\section*{Sine-Gordon walls and sixfold vortices in hexagonal manganites: margin comments}

\paragraph{The claim.} Let $Q>0$ be the amplitude of the trimerising displacement, with the dimension of a length, and $\Phi$ its phase. For $V>0$ and fixed $Q$, a flat wall with normal $x$ between the domains $\Phi=0$ and $\Phi=\pi/3$ has
\begin{equation}
\Phi=\tfrac23\arctan e^{x/\xi},\qquad \xi=\frac Q6\sqrt{\frac sV},\qquad \sigma=\frac43\,Q\sqrt{sV}.
\label{claim}
\end{equation}
Here $s>0$ is the stiffness, $V$ the sixfold anisotropy, $\xi$ the width parameter and $\sigma$ the energy per area.

\paragraph{``Eliminate $P$'': where $V$ comes from.} The terms that contain the polarisation $P$ or the phase without its gradient are taken as
\begin{equation}
f_{\rm loc}=-gQ^3P\cos3\Phi+\tfrac12AP^2+w\cos6\Phi,\qquad g,A>0 .
\label{local}
\end{equation}
No gradient energy of $P$ and no depolarising field is included, so $P$ takes its local minimum
\begin{equation}
P=P_0\cos3\Phi,\qquad P_0=\frac{gQ^3}{A}.
\end{equation}
Insert this and use $2\cos^2 3\Phi=1+\cos6\Phi$. With $u=\tfrac14g^2Q^6/A$,
\begin{equation}
f_{\rm loc}=-u-(u-w)\cos6\Phi .
\end{equation}
Put $V=u-w$ and subtract the value at $\Phi=0$. With the phase stiffness added, the excess energy density is
\begin{equation}
f=\tfrac12 sQ^2(\Phi')^2+V(1-\cos6\Phi).
\label{density}
\end{equation}
For $V>0$ the minima are $\Phi=n\pi/3$, where $P=\pm P_0$. For $V<0$ they are $\Phi=\pi/6+n\pi/3$, where $P=0$. The polar to antipolar boundary of this model is therefore $V=0$.

\paragraph{WRONG ATTEMPT: the result of this comment is false.} Set $\theta=6\Phi$, so that the potential becomes $V(1-\cos\theta)$, and write
\begin{equation}
f=\tfrac12 sQ^2(\theta')^2+V(1-\cos\theta)\qquad\text{(wrong)}.
\label{wrongline}
\end{equation}
The Euler--Lagrange equation is then $sQ^2\theta''=V\sin\theta$. Its solution from $0$ to $2\pi$ is $\theta=4\arctan e^{x/\xi_{\rm w}}$, and integrating (\ref{wrongline}) over it gives
\begin{equation}
\xi_{\rm w}=Q\sqrt{\frac sV},\qquad \sigma_{\rm w}=8Q\sqrt{sV}\qquad\text{(wrong)}.
\label{wronganswer}
\end{equation}

\paragraph{The symptom: the two energies do not balance.} Return to (\ref{density}), which contains no $\theta$, and insert $\Phi=\tfrac23\arctan e^{x/\lambda}$ with a free width $\lambda$. Since $\Phi'=\operatorname{sech}(x/\lambda)/(3\lambda)$ and $1-\cos6\Phi=2\operatorname{sech}^2(x/\lambda)$,
\begin{equation}
E(\lambda)=\frac{sQ^2}{9\lambda}+4\lambda V .
\label{trial}
\end{equation}
A static wall must be stationary against stretching, and $dE/d\lambda=0$ makes the two terms equal. At $\lambda=\xi_{\rm w}$ they are $\tfrac19Q\sqrt{sV}$ and $4Q\sqrt{sV}$, in the ratio $1:36$. Their sum, $\tfrac{37}{9}Q\sqrt{sV}$, also contradicts the claimed $8Q\sqrt{sV}$. The wrong wall is thus not in equilibrium, and its stated energy is not even its own.

The plot below shows $E(\lambda)$ and its two terms in units of $Q\sqrt{sV}$, against $\lambda$ in units of $Q\sqrt{s/V}$, so that no parameter needs a value. The two terms cross at the claimed width $\lambda=\xi$, where their sum is least. At the right edge, $\lambda=\xi_{\rm w}$, nearly all the energy is potential energy.

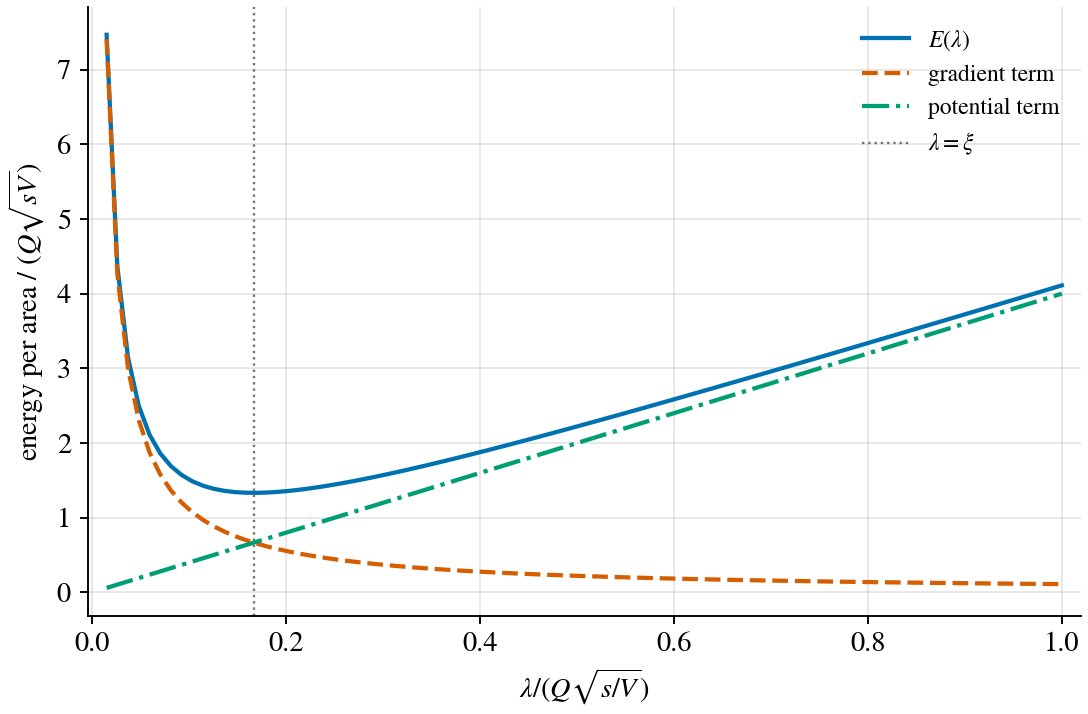

\paragraph{The faulty line.} It is (\ref{wrongline}). From $\Phi'=\theta'/6$ follows $(\Phi')^2=(\theta')^2/36$, whereas the potential acquires no factor. The correct density is
\begin{equation}
f=\frac{sQ^2}{72}(\theta')^2+V(1-\cos\theta).
\label{mended}
\end{equation}

\paragraph{The mended derivation.} The Euler--Lagrange equation of (\ref{mended}) is
\begin{equation}
\frac{sQ^2}{36}\,\theta''=V\sin\theta .
\end{equation}
Multiply by $\theta'$ and integrate. The constant vanishes because $\theta\to0$ and $\theta'\to0$ as $x\to-\infty$, so
\begin{equation}
\frac{sQ^2}{72}(\theta')^2=V(1-\cos\theta)
\quad\Longrightarrow\quad
\theta'=\frac2\xi\sin\frac\theta2,\qquad \xi=\frac Q6\sqrt{\frac sV}.
\label{first}
\end{equation}
Here $1-\cos\theta=2\sin^2(\theta/2)$ is used, and the positive root belongs to a rising phase. Separating the variables and placing $\theta=\pi$ at $x=0$ gives $\ln\tan(\theta/4)=x/\xi$, which is the profile in (\ref{claim}). By (\ref{first}) the two parts of the energy density are equal at every $x$, hence
\begin{equation}
\sigma=\frac{sQ^2}{36}\int_0^{2\pi}\theta'\,d\theta
=\frac{sQ^2}{36}\,\frac8\xi=\frac43\,Q\sqrt{sV}.
\end{equation}

\paragraph{``Stationary'' is also ``least''.} Completing the square in (\ref{density}) gives
\begin{equation}
f=\frac{sQ^2}{2}\left(\Phi'-\frac2Q\sqrt{\frac Vs}\,\sin3\Phi\right)^2+2Q\sqrt{sV}\,\sin3\Phi\;\Phi' .
\end{equation}
The last term integrates to $2Q\sqrt{sV}\int_0^{\pi/3}\sin3\Phi\,d\Phi=\tfrac43Q\sqrt{sV}$ for every path between the two domains. The square is never negative and vanishes on the profile found, so no other profile at fixed $Q$ has a lower energy.

\paragraph{``Both antiphase and ferroelectric''.} The local energy (\ref{local}) is unchanged by $\Phi\to\Phi+2\pi/3$ at fixed $P$, which represents a lattice translation of the trimerised pattern. It is also unchanged by $\Phi\to\Phi+\pi$ with $P\to-P$, which represents polarisation reversal. Since $\pi/3=\pi-2\pi/3$, the step across the wall combines a reversal with a translation. The profile shows the reversal directly:
\begin{equation}
P=P_0\cos3\Phi=-P_0\tanh\frac x\xi .
\end{equation}

\paragraph{``Six walls must meet''.} Let $\Phi$ wind by $2\pi$ around a core, with $Q\neq0$ and $\Phi$ continuous, modulo $2\pi$, outside it. On any loop around the core the phase then passes, by the intermediate value theorem, through each of the six wall centres $\pi/6+n\pi/3$, $n=0,\dots,5$. This holds for loops drawn as tightly around the core as one likes, so all six walls reach it. The sign of $P$ alternates from domain to domain and, six being even, matches after one turn.

\paragraph{The size of the error near the boundary.} Take a model crystal for the InMnO$_3$ setting, placed near $V=0$ by assumption. The assumed parameters are $Q=$ 0.1 nm, $s=$ 20 eV/nm$^3$, $u=$ 100 meV/nm$^3$ and $w=$ 98 meV/nm$^3$. They give $V=$ 2.00 meV/nm$^3$, or $V/u=$ 0.0200. The results are:

\begin{center}
\begin{tabular}{lcc}
 & correct & with the slip\\ \hline
width parameter (nm) & 1.67 & 10.0\\
wall energy (meV/nm$^2$) & 26.7 & 160
\end{tabular}
\end{center}

Both entries are too large by the factor 6, whatever the value of $V$. The absolute errors are 8.33 nm and 133 meV/nm$^2$. As $V\to0^+$ at fixed $Q$ and $s$, $\xi$ grows as $V^{-1/2}$ and $\sigma$ falls as $V^{1/2}$, so the absolute error diverges for the width and vanishes for the energy.

The slip does more harm when $V$ is inferred from a width. The correct inversion is $V=sQ^2/(36\xi^2)$. Without the 36, the correct width of this model would return $V=$ 72.0 meV/nm$^3$, hence $V/u=$ 0.720, and a crystal close to the boundary would be taken for one far from it. Inferred from the wall energy, $V$ errs the other way: $\sigma^2/(64sQ^2)$ replaces $9\sigma^2/(16sQ^2)$ and is 36 times too small.